\section*{Contact area of self-affine rough surfaces in Persson's theory}

\subsection*{Statement}

Two isotropic, linearly elastic half-spaces with Young's moduli $E_1,E_2$ and Poisson ratios $\nu_1,\nu_2$ are pressed together by a nominal pressure $p_0$ over a nominal area $A_0$. The interface is frictionless and the surfaces do not attract each other. Let $h$ be the sum of the two surface heights, each counted from its mean plane towards the other body. It is a homogeneous, isotropic Gaussian field with zero mean and small slopes. With
\begin{equation}
\frac1{E^*}=\frac{1-\nu_1^2}{E_1}+\frac{1-\nu_2^2}{E_2},\qquad
h'=\sqrt{\langle|\nabla h|^2\rangle},
\label{eq:def}
\end{equation}
Persson's theory gives the real contact area $A$ as
\begin{equation}
\frac{A}{A_0}=\operatorname{erf}\!\left(\frac{\sqrt2\,p_0}{E^*h'}\right).
\label{eq:main}
\end{equation}
For $p_0\ll E^*h'$ the area is proportional to the load $F=p_0A_0$:
\begin{equation}
A=\kappa\,\frac{F}{E^*h'},\qquad \kappa=\sqrt{8/\pi}=1.596.
\label{eq:low}
\end{equation}
The asperity theory of Bush, Gibson and Thomas has the same form at low load, with $\kappa_{\rm BGT}=\sqrt{2\pi}=2.507$.

Pressure is positive in compression. The roughness spectrum $C(q)$, with $q=|\mathbf q|$, is normalised by
\begin{equation}
\langle h^2\rangle=\int C(q)\,d^2q,\qquad
h'^2=\int q^2C(q)\,d^2q .
\label{eq:spec}
\end{equation}

The theory adds the roughness in order of increasing $q$ and rests on two premises.
\begin{itemize}
\item[(i)] Where the surfaces touch, a new band of wavevectors changes the local pressure by the same random amount as it would in full contact.
\item[(ii)] The mean pressure stays equal to $p_0$ while bands are added.
\end{itemize}

\subsection*{Problem 1: pressure that flattens one wave}

Show that full contact of a height $h=h_q\cos qx$ requires the pressure fluctuation
\begin{equation}
p=\tfrac12E^*q\,h_q\cos qx .
\label{eq:mode}
\end{equation}

\textbf{Solution.} Let one body fill $z>0$ and carry the surface pressure $p_q\cos qx$ without shear. The Airy function
\begin{equation}
\varphi=\frac{p_q}{q^2}(1+qz)\,e^{-qz}\cos qx
\end{equation}
is biharmonic and decays with depth. Its stresses are
\begin{align}
\sigma_{zz}&=\partial_x^2\varphi=-p_q(1+qz)e^{-qz}\cos qx,\\
\sigma_{xx}&=\partial_z^2\varphi=-p_q(1-qz)e^{-qz}\cos qx,\\
\sigma_{xz}&=-\partial_x\partial_z\varphi=-p_q\,qz\,e^{-qz}\sin qx .
\end{align}
At $z=0$ the shear vanishes and $\sigma_{zz}=-p_q\cos qx$, as required. In plane strain
\begin{equation}
\varepsilon_{zz}=\frac{1+\nu}{E}\left[(1-\nu)\sigma_{zz}-\nu\sigma_{xx}\right].
\end{equation}
The displacement vanishes at great depth, so the inward surface displacement is $u=-\int_0^\infty\varepsilon_{zz}\,dz$. The integral of $\sigma_{xx}$ over depth is zero, and that of $\sigma_{zz}$ is $-(2p_q/q)\cos qx$. Therefore
\begin{equation}
u=\frac{2(1-\nu^2)}{E}\,\frac{p_q}{q}\cos qx .
\end{equation}
The same pressure acts on both bodies. Their inward displacements add up to $2p_q\cos qx/(E^*q)$, and full contact requires this sum to equal $h$. Solving for the pressure gives \eqref{eq:mode}.

\subsection*{Problem 2: variance of the pressure in full contact}

Show that in full contact the local pressure is Gaussian with mean $p_0$ and variance
\begin{equation}
V=\tfrac14(E^*h')^2 .
\label{eq:V}
\end{equation}

\textbf{Solution.} By \eqref{eq:mode} the pressure fluctuation is a linear transform of $h$, in which each Fourier amplitude is multiplied by $E^*q/2$. A linear transform of a Gaussian field is Gaussian. Its spectrum is $(E^*q/2)^2C(q)$, and with \eqref{eq:spec}
\begin{equation}
V=\int\frac{E^{*2}q^2}{4}\,C(q)\,d^2q=\frac{(E^*h')^2}{4}.
\end{equation}
If the spectrum is included up to a wavevector $q$, the same formula holds with the slope $h'(q)$ of that truncated roughness. Thus $V$ grows from zero as finer waves are added, and it can replace $q$ as the variable that counts them.

\subsection*{Problem 3: slope of a self-affine surface}

Let $C(q)=C_0(q/q_0)^{-2(1+H)}$ for $q_0<q<q_1$ and zero elsewhere, with Hurst exponent $0<H<1$ and $\zeta=q_1/q_0$. Show that
\begin{equation}
h'^2=q_0^2\langle h^2\rangle\,\frac{H}{1-H}\,
\frac{\zeta^{2(1-H)}-1}{1-\zeta^{-2H}} .
\label{eq:slope}
\end{equation}

\textbf{Solution.} With $d^2q=2\pi q\,dq$ and $x=q/q_0$,
\begin{align}
\langle h^2\rangle&=2\pi C_0q_0^2\int_1^\zeta x^{-1-2H}dx
=\frac{\pi C_0q_0^2}{H}\left(1-\zeta^{-2H}\right),\\
h'^2&=2\pi C_0q_0^4\int_1^\zeta x^{1-2H}dx
=\frac{\pi C_0q_0^4}{1-H}\left(\zeta^{2(1-H)}-1\right).
\label{eq:slopeC}
\end{align}
Division gives \eqref{eq:slope}. At fixed $C_0$ and $q_0$, the mean square height tends to a finite limit as $\zeta\to\infty$, whereas $h'$ grows as $\zeta^{1-H}$. The short waves therefore control the slope, and through \eqref{eq:V} they control the pressure variance.

\subsection*{Problem 4: diffusion of the pressure}

Let $P(p,V)\,dp$ be the fraction of $A_0$ that is in contact at a pressure between $p$ and $p+dp$. Show that premises (i) and (ii) lead to
\begin{equation}
\frac{\partial P}{\partial V}=\frac12\frac{\partial^2P}{\partial p^2}\quad(p>0),\qquad
P(0,V)=0,\qquad P(p,0)=\delta(p-p_0).
\label{eq:diff}
\end{equation}

\textbf{Solution.} Without roughness the pressure is $p_0$ everywhere, which is the initial condition. A new band of waves adds a random pressure $\eta$. Different Fourier components of a homogeneous Gaussian field are independent, so $\eta$ is independent of the pressure already present. It has zero mean and variance $dV$. By premise (i), for $p>0$,
\begin{equation}
P(p,V+dV)=\langle P(p-\eta,V)\rangle
=P(p,V)+\frac{dV}{2}\,\frac{\partial^2P}{\partial p^2}(p,V),
\end{equation}
to first order in $dV$. This is the diffusion equation.

Surfaces without attraction carry no tension, so contact is confined to $p\ge0$ and the area outside contact carries no load. Premise (ii) then reads $\int_0^\infty pP\,dp=p_0$ for every $V$. Differentiation and two integrations by parts, with $P$ decaying at large $p$, give
\begin{equation}
0=\frac{d}{dV}\int_0^\infty pP\,dp
=\frac12\left[p\,\frac{\partial P}{\partial p}-P\right]_0^\infty
=\frac12P(0,V).
\end{equation}
Load balance thus makes $p=0$ an absorbing wall. The contact area changes at the rate
\begin{equation}
\frac{d}{dV}\frac{A}{A_0}=\frac{d}{dV}\int_0^\infty P\,dp
=-\frac12\left.\frac{\partial P}{\partial p}\right|_{p=0}\le0 .
\end{equation}
The sign follows because $P$ is nonnegative and vanishes at the wall. Finer roughness never increases the contact area at fixed load.

\subsection*{Problem 5: the area law and its low-load limit}

Solve \eqref{eq:diff} and derive \eqref{eq:main} and \eqref{eq:low}. Show also that, with $y=\sqrt2\,p_0/(E^*h')$,
\begin{equation}
\left(1-\frac{y^2}{3}\right)\frac{2y}{\sqrt\pi}\le\frac{A}{A_0}\le\frac{2y}{\sqrt\pi}.
\label{eq:bounds}
\end{equation}

\textbf{Solution.} On the whole line a point source at $p_0$ spreads into a Gaussian of variance $V$. Subtracting the Gaussian of an image source at $-p_0$ makes the sum vanish at $p=0$:
\begin{equation}
P(p,V)=\frac{1}{\sqrt{2\pi V}}
\left[e^{-\frac12(p-p_0)^2/V}-e^{-\frac12(p+p_0)^2/V}\right].
\label{eq:P}
\end{equation}
Both terms satisfy the diffusion equation, and the image lies outside $p>0$, so the initial condition holds as well. In the integral over $p>0$ the two Gaussian tails cancel, except for the interval between $-p_0$ and $p_0$:
\begin{equation}
\frac{A}{A_0}=\int_0^\infty P\,dp
=\frac{1}{\sqrt{2\pi V}}\int_{-p_0}^{p_0}e^{-\frac12s^2/V}ds
=\operatorname{erf}\!\left(\frac{p_0}{\sqrt2\,\sqrt V}\right).
\end{equation}
Inserting $V=(E^*h')^2/4$ gives \eqref{eq:main}.

For the bounds write $\operatorname{erf}(y)=(2/\sqrt\pi)\int_0^ye^{-t^2}dt$ and use $1-t^2\le e^{-t^2}\le1$. Integration from $0$ to $y$ gives \eqref{eq:bounds}. As $y\to0$ the bounds merge into
\begin{equation}
\frac{A}{A_0}=\frac{2}{\sqrt\pi}\,\frac{\sqrt2\,p_0}{E^*h'}
=\sqrt{\frac8\pi}\,\frac{p_0}{E^*h'},
\end{equation}
which is \eqref{eq:low}. In this limit the mean pressure inside the contact, $F/A=E^*h'/\kappa$, does not depend on the load.

How far does the proportionality between area and load hold as the pressure rises? The plot shows $A/A_0$ from \eqref{eq:main} and from the linear law \eqref{eq:low} against $p_0/(E^*h')$, the only parameter on which either depends. The two agree at low load, but where the linear law reaches full contact, at $p_0/(E^*h')=$ 0.627, the error function gives only 79.0\% and approaches full contact gradually.

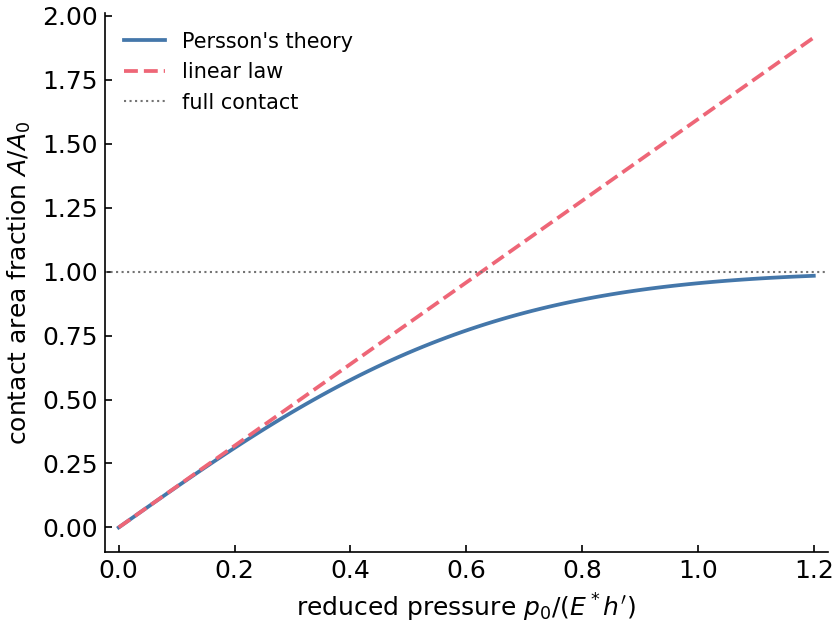

\subsection*{Problem 6: the coefficient of the asperity theory}

Replace the pair by a surface of height $h$ that faces a flat at separation $t\sigma$ from the mean plane, where $\sigma^2=\langle h^2\rangle$. Treat the summits above the flat as Hertzian contacts of modulus $E^*$ that do not influence each other. Let the spectrum be cut off at short wavelengths. Show that for $t\to\infty$
\begin{equation}
\frac{A}{F}=\frac{\sqrt{2\pi}}{E^*h'} .
\label{eq:bgt}
\end{equation}

\textbf{Solution.} Set $m_2=\langle(\partial_xh)^2\rangle$. Isotropy gives $m_2=h'^2/2$, and homogeneity gives $\langle h\,\partial_x^2h\rangle=-m_2$. For a Gaussian field the mean of $\partial_x^2h$ at a point of height $t\sigma$ is then
\begin{equation}
\frac{t\sigma\,\langle h\,\partial_x^2h\rangle}{\sigma^2}=-\frac{t\,m_2}{\sigma}.
\end{equation}
The mean of $\partial_y^2h$ is the same, and that of $\partial_x\partial_yh$ is zero. The spread of the second derivatives about these means is finite and independent of $t$. Relative to the mean curvature it vanishes for $t\to\infty$, so high summits become spherical with radius $R=\sigma/(t\,m_2)$.

By the Kac--Rice formula the density of stationary points at height $t\sigma$ is proportional to $e^{-t^2/2}$ times the mean of $|\det\partial_i\partial_jh|$, which grows as $t^2$. Let a summit rise above the flat by $\delta=s\,\sigma/t$. Its density relative to that at $s=0$ is
\begin{equation}
\left(1+\frac{s}{t^2}\right)^2e^{-s-s^2/2t^2}\;\longrightarrow\;e^{-s}.
\end{equation}
A Hertzian contact has area $\pi R\delta$ and load $\frac43E^*R^{1/2}\delta^{3/2}$. Averages over $e^{-s}$ use $\int_0^\infty s\,e^{-s}ds=1$ and $\int_0^\infty s^{3/2}e^{-s}ds=\frac34\sqrt\pi$. Therefore
\begin{equation}
\frac AF=\frac{\pi R\,(\sigma/t)}{\sqrt\pi\,E^*R^{1/2}(\sigma/t)^{3/2}}
=\frac{\sqrt\pi}{E^*}\sqrt{\frac{R\,t}{\sigma}}
=\frac{1}{E^*}\sqrt{\frac{\pi}{m_2}} .
\end{equation}
With $m_2=h'^2/2$ this is \eqref{eq:bgt}. The two coefficients differ by the factor $\kappa_{\rm BGT}/\kappa=\pi/2$.

\subsection*{Problem 7: silicon wafers for direct bonding}

Two silicon wafers are pressed together at $p_0=$ 5 MPa. Each wafer is modelled as an isotropic half-space with the Voigt averages of the compiled constants $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018). The roughness is an assumed model. Each surface has an rms height of 0.2 nm and a self-affine spectrum with $H=$ 0.8 between the wavelengths 1000 nm and 10 nm, and the two surfaces are statistically independent. Find

(a) the modulus $E^*$ and the slope $h'$;

(b) the contact area without surface attraction;

(c) the work of adhesion above which full contact without external load has a lower energy than separated wafers.

\textbf{Results.} The model gives $E^*=$ 87.0 GPa and $h'=$ 0.00819. The contact covers 1.12\% of the nominal area. The threshold work of adhesion is 0.0273 J/m$^2$.

\textbf{Solution.} (a) The Voigt averages of the bulk and shear modulus are
\begin{equation}
B=C_{12}+\frac{C_{11}-C_{12}}{3},\qquad
G=\frac35\left(C_{44}+\frac{C_{11}-C_{12}}{3}\right),
\end{equation}
which gives $B=$ 97.8 GPa and $G=$ 68.0 GPa. Young's modulus and the Poisson ratio follow as
\begin{equation}
E=\frac{9BG}{3B+G},\qquad \nu=\frac{3B-2G}{6B+2G},
\end{equation}
and for two equal bodies \eqref{eq:def} becomes
\begin{equation}
E^*=\frac{E}{2(1-\nu^2)}=\frac{2G(3B+G)}{3B+4G}.
\end{equation}
Its value is 87.0 GPa.

The spectra of independent surfaces add. The combined mean square height is therefore twice that of one wafer, and the combined rms height is 0.283 nm. With $q_0=2\pi/\lambda_0$, where $\lambda_0$ is the longest wavelength, and $\zeta=$ 100, equation \eqref{eq:slope} gives $h'=$ 0.00819.

(b) By \eqref{eq:V} the pressure in full contact would have the standard deviation $\sqrt V=$ 356 MPa, which exceeds the applied pressure. The argument of the error function is $y=$ 0.00992, and \eqref{eq:main} gives $A/A_0=$ 1.12\%. The linear law \eqref{eq:low} gives 1.12\%. By \eqref{eq:bounds} it exceeds the error function by at most a fraction 3.3 × 10⁻⁵ of its own value. The coefficient $\kappa_{\rm BGT}$ would give 1.76\%. The mean pressure inside the contact is $p_0A_0/A=$ 447 MPa.

Half of the nominal area touches when $\operatorname{erf}(y)=1/2$, that is at $y=$ 0.477. By the definition of $y$ this requires an applied pressure of 240 MPa.

If the same spectrum is cut off at an assumed wavelength of 100 nm, equation \eqref{eq:slopeC} with unchanged $C_0$ lowers the slope to 0.00437. The area then becomes 2.10\%. The area found at coarse resolution is larger, in line with Problem 4.

(c) Without external load the mean pressure is zero. Full contact then stores, per nominal area, the elastic energy $U=\frac12\langle p\,h\rangle$. With \eqref{eq:mode} and the self-affine spectrum, for $H\ne1/2$,
\begin{equation}
U=\frac{E^*}{4}\int q\,C(q)\,d^2q
=\frac{E^*q_0\langle h^2\rangle}{4}\,\frac{2H}{2H-1}\,
\frac{1-\zeta^{1-2H}}{1-\zeta^{-2H}} .
\end{equation}
Let attraction lower the energy of full contact by $w$ per nominal area. The bonded state has energy $U-w$ relative to separated wafers, so it is lower when $w>U=$ 0.0273 J/m$^2$. The area in (b) belongs to the case without attraction, where the applied pressure alone maintains the contact.